**Subject: Pulse number for the 50 µs hold: use 64**

Hi Nasrin,

For the 50 µs hold, program $N=64$. Of the three sequences we have ready, 16 suits shorter holds and 256 suits longer ones. The choice rests on a model of an electron spin in a Si/SiGe dot with Gaussian $1/f$ charge noise, rough device inputs and an assumed independent loss of 0.001 per π pulse. It applies to a spin prepared along the pulse axis. An arbitrary state needs a scheme that also cancels pulse errors in the other direction.

## Why 64 wins at 50 µs

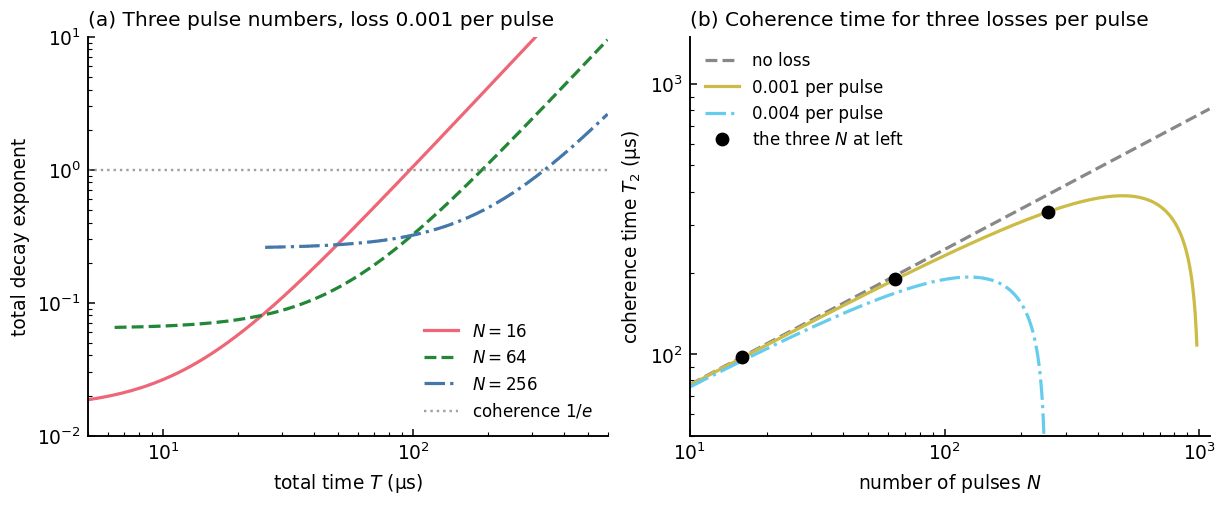

In panel (a), find where the solid red and dash-dotted blue curves cross, almost exactly at your hold time. There 16 and 256 pulses give the same exponent, about 0.27, so either would leave you a coherence of $e^{-0.27}\approx0.76$. They get there by opposite routes. Pulse loss supplies $0.001\times16=0.016$ of the exponent for the short sequence and 0.256 for the long one. The first is limited by charge noise, the second by its own pulses.

Now drop straight down to the dashed green curve and read its height. Subtract the pulse loss, 0.064, and what remains is the noise part: the two shares are nearly equal. That is the sign of a good choice. At fixed total time $T$ the noise part falls as $1/N$ while the loss grows as $N$, so their sum is smallest where they match. Fine-tuning $N$ around 64 would gain you almost nothing.

Panel (b) ranks the sequences differently: the black points climb all the way to 256. But $T_2$ compares them where the exponent reaches 1, on the dotted line in (a), and your hold ends far below that line. The sequence with the longest $T_2$ is paying for noise suppression that you don't need at 50 µs.

## How far you can trust it

The loss per pulse, $p$, is the input I'd worry about most. Two sequences tie when the noise saved by the longer one equals its extra pulse loss, which gives

$$T_{\rm tie}\propto\sqrt{p\,N_1N_2}.$$

Read off the two times at which green crosses red and blue. Between them, 64 is the best of the three. Take the ratio of each to 50 µs and square it: that is how far $p$ can move before the choice changes. It comes to about a factor of four either way. So 64 stands for any loss between roughly 0.00025 and 0.004 per pulse. Above that range, switch to 16; below it, the model favours 256.

If you later want longer holds, measure the loss before moving to 256. At 0.004 per pulse, both tie times double. Double the green–blue one and compare it with the time at which green meets the dotted line: 64 pulses would already have lost more than $1/e$ allows before 256 took over. The light blue curve in (b) says the same thing more bluntly, since it plunges before reaching $N=256$. There the pulses alone contribute $0.004\times256=1.02$ to the exponent.

Two checks for the 50 µs run:

- **Noise spectrum:** with 64 pulses the spin mainly samples noise at $N/2T=640$ kHz, so the $1/f$ law has to hold up to there.
- **Pulse width:** our 100 ns pulses would fill about half of the hold at $N=256$, where the instantaneous-pulse noise estimate is poor. At $N=64$ they fill 13%. The case against 256 doesn't lean on that estimate, because its pulse loss alone exceeds the whole exponent for 64.

So: load the 64-pulse sequence, and send me the measured loss per pulse when you have it. If it falls inside the range above, nothing needs to change.

Best,
Tomasz